# Oxide shell strain on melting: a one-coordinate model

A sphere of metal of radius $R$ fills an oxide shell of thickness $h\ll R$. Melting makes the metal expand, the shell resists, and one coordinate, the hoop strain $e$, describes the balance.

## Premises and conventions

- The shell is closed, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. It is free of stress before melting.
- The metal melts completely. At the external pressure its volume would grow by the fraction $\beta>0$ of the initial volume $V=4\pi R^3/3$. The liquid has bulk modulus $K$ and carries no shear stress.
- Temperature is fixed, capillary stresses are set to zero, and the pressure $p$ of the liquid is counted from the external pressure.
- Strains are small, so terms of first order in $e$ and $\beta$ are kept in the forces. Tensile stress is positive.

The elastic energy is convex in the displacement and invariant under rotations. Averaging an equilibrium displacement over all rotations therefore gives a radial displacement of no higher energy. For a thin shell, a radial displacement is fixed by the single number $e$: the radius becomes $R(1+e)$.

## Energy of the single mode

Both hoop strains equal $e$. With no stress across the thin shell at leading order, Hooke's law reads $e=(\sigma-\nu\sigma)/E$, so

$$\sigma=\frac{E e}{1-\nu}.$$

The energy density is $\tfrac12(\sigma e+\sigma e)=Ee^2/(1-\nu)$, and the shell volume is $4\pi R^2h$.

The enclosed volume grows by the fraction $3e$. The liquid is thus compressed by the fraction $\beta-3e$ relative to its free molten volume, to first order. The total energy is

$$U(e)=4\pi R^2h\,\frac{E e^2}{1-\nu}+\frac{4\pi R^3}{3}\,\frac K2\,(\beta-3e)^2 .$$

Define the ratio of shell stiffness to liquid stiffness,

$$s=\frac{2Eh}{(1-\nu)KR}.$$

Then

$$\frac{U}{VK}=\frac32\,s e^2+\frac12(\beta-3e)^2 .$$

Setting the derivative to zero gives $3se-3(\beta-3e)=0$, hence

$$\boxed{e=\frac{\beta}{3+s}=\frac{\beta}{3+\dfrac{2Eh}{(1-\nu)KR}}}$$

The second derivative of $U/(VK)$ is $3s+9>0$, so this is the minimum. The energy there is

$$U_{\min}=\frac{VK\beta^2}{2}\,\frac{s}{3+s}.$$

Since $\beta-3e=se$, shell and liquid share this energy in the ratio $3:s$.

## Cracking condition

Let $S$ be the tensile strength of the oxide. The shell cracks if $\sigma>S$, that is, if

$$\frac{E}{1-\nu}\,\frac{\beta}{3+s}>S
\quad\Longleftrightarrow\quad
\beta>\beta_c=\frac{(1-\nu)S}{E}\,(3+s).$$

For $s\to0$ the strain tends to $\beta/3$: the liquid imposes its free expansion on the shell. For fixed material parameters, a larger $h/R$ raises $s$ and lowers the strain.

## Numbers for a model powder sphere

Take a model sphere representing Type 6 Sn-Ag-Cu powder, with given radius $R=$ 5000 nm and given oxide thickness $h=$ 10 nm. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Young's modulus $E$ of the oxide | 100 GPa |
| Poisson ratio $\nu$ of the oxide | 0.25 |
| Tensile strength $S$ of the oxide | 0.5 GPa |
| Bulk modulus $K$ of the liquid | 40 GPa |
| Free melting expansion $\beta$ | 2.5% |

The stiffness ratio is $s=$ 0.0133. The hoop strain is $e=$ 0.830%, compared with $\beta/3=$ 0.833% for a shell without stiffness. The shell thus reduces the strain by the fraction $s/(3+s)$, or 0.442%.

The hoop stress is $\sigma=$ 1.11 GPa, which exceeds the assumed strength. The threshold expansion is $\beta_c=$ 1.13%, below the assumed $\beta$. The model shell therefore cracks.

## Comparison with the general statement

### Force balance of a thin shell

Cut the shell along a great circle. The pressure force $\pi R^2p$ balances the membrane force $2\pi Rh\sigma$, so

$$p=\frac{2h\sigma}{R}=\frac{2Eh}{(1-\nu)R}\,e=Ks\,e .$$

The liquid obeys $p=K(\beta-3e)$. Equating the two pressures gives $(3+s)e=\beta$. The one-coordinate model and the general thin-shell statement agree identically.

### Shell of finite thickness

Now let the shell occupy $R\le r\le R+h$ without assuming that it is thin, and take $0<\nu<1/2$. The radial displacement that satisfies elastic equilibrium is

$$u(r)=Ar+\frac{B}{r^2},$$

with stresses

$$\sigma_r=E\left[\frac{A}{1-2\nu}-\frac{2B}{(1+\nu)r^3}\right],\qquad
\sigma_\theta=E\left[\frac{A}{1-2\nu}+\frac{B}{(1+\nu)r^3}\right].$$

Put $q=(1+h/R)^3$. The free outer surface requires $\sigma_r(R+h)=0$, hence

$$\frac{B}{R^3}=\frac{(1+\nu)q}{2(1-2\nu)}\,A .$$

At the inner surface the hoop strain is $e_L=A+B/R^3$ and the pressure is

$$p=-\sigma_r(R)=\frac{EA(q-1)}{1-2\nu}.$$

Eliminating $A$ gives

$$p=\kappa_L e_L,\qquad
\kappa_L=\frac{2E(q-1)}{2(1-2\nu)+(1+\nu)q}.$$

With $p=K(\beta-3e_L)$ the strain keeps its form:

$$e_L=\frac{\beta}{3+\kappa_L/K}.$$

Expanding in $h/R$,

$$\kappa_L=\frac{2Eh}{(1-\nu)R}\left[1-\frac{2\nu}{1-\nu}\,\frac hR+O\!\left(\frac{h^2}{R^2}\right)\right].$$

The leading term is $Ks$, which recovers the boxed result.

Because $\sigma_r(R)=-p$, Hooke's law gives the inner hoop stress

$$\sigma_\theta(R)=\frac{Ee_L-\nu p}{1-\nu}.$$

Since $\beta>0$ makes $A$ and $B$ positive, $\sigma_\theta$ falls with increasing $r$. The inner surface therefore carries the largest hoop stress.

| Quantity | One coordinate | Finite thickness |
|---|---:|---:|
| Inner hoop strain (%) | 0.8296460 | 0.8296509 |
| Liquid pressure (GPa) | 0.0044248 | 0.0044189 |
| Inner hoop stress (GPa) | 1.1062 | 1.1047 |

The relative difference in strain, $(e_L-e)/e$, is 5.9 × 10⁻⁶. Both hoop stresses exceed $S$, so both calculations predict cracking for the assumed parameters.

The one-coordinate hoop stress is compared with the inner hoop stress of the finite-thickness shell as $h$ varies, with $R=$ 5000 nm, $E=$ 100 GPa, $\nu=$ 0.25, $K=$ 40 GPa and $\beta=$ 2.5% held fixed. The curves nearly coincide for thin shells and separate as $h$ grows beyond the premise $h\ll R$. Both stresses fall with thickness, and the finite-thickness result reaches the strength $S=$ 0.5 GPa at a smaller $h$ than the one-coordinate result.

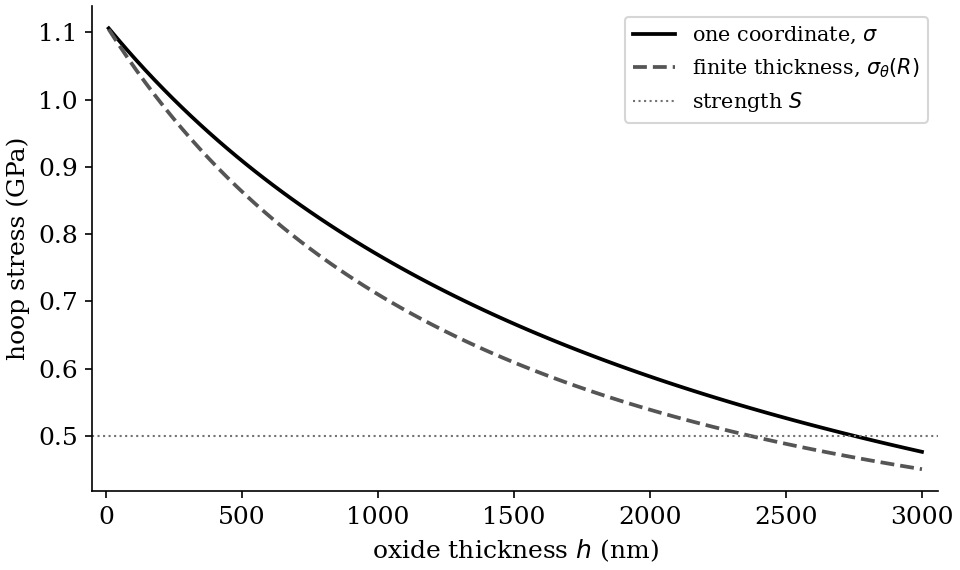

